Leffler and Thornton rules: margin comments on a wrong sign

The attempt in comment 2 is wrong: it shifts a saddle point as if it were a minimum. Comments 3 to 6 detect, locate, repair and measure the error.

1. The model

Represent the flip of a Si(100) dimer by two lengths: the buckling x, which is the height difference of the two atoms, and the displacement y of their mean height. Assume the surface

V₀ = B(x²/a² − 1)² + γy²/2.

The reactant (r) lies at x = −a, the product (p) at x = +a and the saddle (ts) at x = 0, all with y = 0. With κ = 4B/a², the curvature along x is 2κ in the wells and −κ at the saddle. Along y it is γ > 0.

Let an STM tip, placed off centre so that it distinguishes the two tilts, supply a field ε that couples linearly:

V = V₀ + εW,  W = bx + cy.

For positive ε and positive effective charges b and c, the product is raised above the reactant by Δ = 2εba to first order. The barrier is E‡ = E_ts − E_r. The Leffler coefficient is α = dE‡/d(E_p − E_r), taken as ε varies. The expansions keep shifts and α to first order in ε, and energies to second order.

2. The wrong attempt

"A stationary point yields to the added force, and yields more where the mode is soft. Along a mode q with curvature λ, on which W has the slope w,

δq = −εw/|λ|.  (1, wrong)

Each well therefore moves by δx = −εb/(2κ), the saddle by δx = −εb/κ, and all three points by δy = −εc/γ. The energy of each point changes by εW + (ε/2)∇W·δq, with W taken at the unshifted position. The wells relax by equal amounts, so E_p − E_r = Δ. The y terms cancel in the barrier, and ε²b²/κ = Δ²/(16B). Hence

E‡ = B + Δ/2 − ε²b²/(2κ) + ε²b²/(4κ) = B + Δ/2 − Δ²/(64B),  (wrong)

α = 1/2 − Δ/(32B).  (wrong)"

3. The symptom

The attempt raises the product, yet moves the saddle toward the reactant and lowers α, against Hammond's postulate. Substitution turns this suspicion into a refutation. Near the saddle, to first order,

∂V/∂x = −κx + εb.

At the proposed position x = −εb/κ this equals 2εb. The shift has doubled the gradient it was meant to cancel, so the proposed point is not stationary. Along y the same test gives γδy + εc = 0, and it succeeds in both wells too. The fault is thus confined to the unstable mode.

4. The faulty line

It is line (1). The modulus gives the mode parallel to the reaction path the same sign of shift as the perpendicular one. For λ > 0 it changes nothing; for λ < 0 it reverses the shift.

5. The mended derivation

Let V₀ and W be smooth, and let q₀ be a stationary point of V₀ with a nonsingular Hessian F. For small ε the displaced point obeys Fδq + ε∇W = 0 to first order, so

δq = −εF⁻¹∇W.  (2)

Since ∇V vanishes at the displaced point q(ε), its motion drops out of the derivative of its energy:

dE/dε = W(q(ε)).  (3)

Insert W(q₀) + ∇W·δq on the right and integrate. Because δq is linear in ε, a factor 1/2 appears:

δE = εW + (ε/2)∇W·δq = εW − (ε²/2)∇W·F⁻¹∇W,  (4)

with W and ∇W taken at q₀. The attempt thus used a sound energy formula with a wrong shift.

Along each eigenvector of F, equation (2) reads δq = −εw/λ, with the sign of λ retained. This gives Thornton's two rules:

• Along the unstable mode (λ < 0) the saddle climbs the slope of εW, toward the destabilised side: the Hammond shift.
• Along a bound mode (λ > 0) it descends that slope, away from the destabilised side: the anti-Hammond shift.

Here "side" refers to the local slope at the saddle.

Applying (3) to all three points gives Leffler's coefficient, provided W_p ≠ W_r:

α = (W_ts − W_r)/(W_p − W_r),  (5)

with W now taken at the displaced points. In the model all three share the same y, so α = (x_ts − x_r)/(x_p − x_r), the fractional position of the saddle between the wells.

Equation (2) puts the saddle at x = +εb/κ and leaves the other shifts as they were. Equations (4) and (5) then give

E‡ = B + Δ/2 + ε²b²/(2κ) + ε²b²/(4κ) = B + Δ/2 + 3Δ²/(64B),

α = 1/2 + 3Δ/(32B).

6. The size of the error

Assume B = 0.1 eV, a = 0.7 Å, γ = 5 eV/Å², b = 0.2 e and c = 0.3 e, where e is the elementary charge. The results belong to this model dimer. A field of 3 V/nm gives Δ = 84 meV and δy = −0.0180 Å. The last entry below comes from solving the cubic ∂V/∂x = 0 numerically, without expansion in ε.

Wrong: x_ts = −0.0735 Å, E‡ = 140.90 meV, α = 0.474
Mended: x_ts = 0.0735 Å, E‡ = 145.31 meV, α = 0.579
Numerical: x_ts = 0.0743 Å, E‡ = 145.27 meV, α = 0.580

Relative to the mended result, the slip lowers α by Δ/(8B) = 0.105 and the barrier by Δ²/(16B) = 4.41 meV. For a rate proportional to exp(−E‡/k_BT), with the same prefactor in both treatments, it makes the flip too fast by a factor of 1.90 at 80 K.

The barrier error is quadratic in ε. Reversing the field therefore leaves it unchanged, and a check of the zero-field slope misses it, since both treatments give α = 1/2 there.

The wrong and mended lines cross at that point with slopes of opposite sign, as the plot of α against the field ε shows for the values of B, a and b assumed above. The numerical curve rises with the mended line, as Hammond's postulate expects, and departs from it only slightly at the strongest fields. The wrong line falls instead, so at any nonzero field shown it puts α on the wrong side of 1/2.

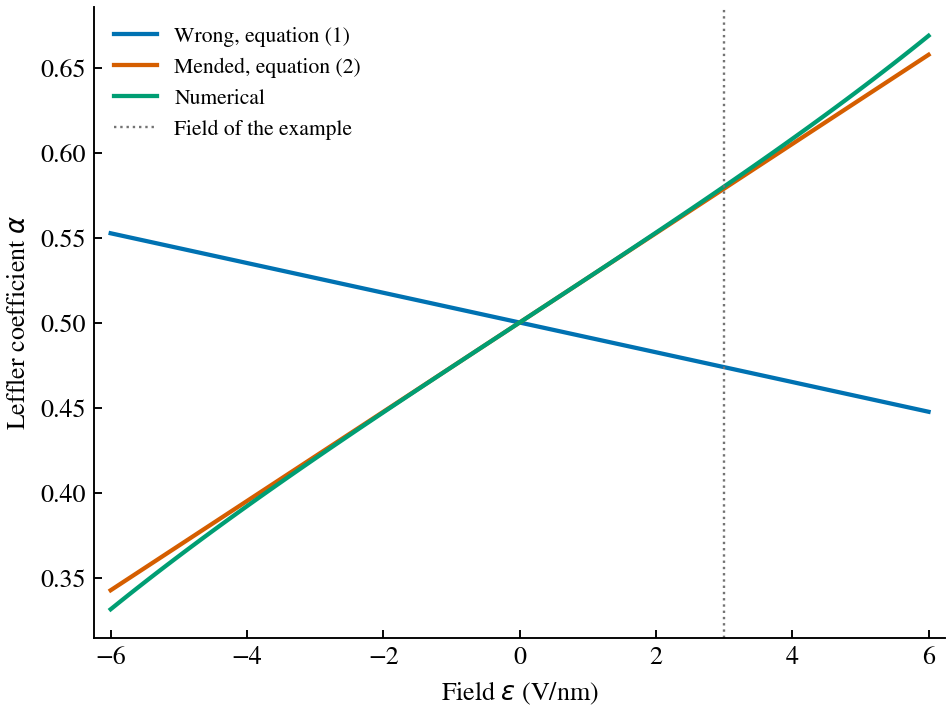

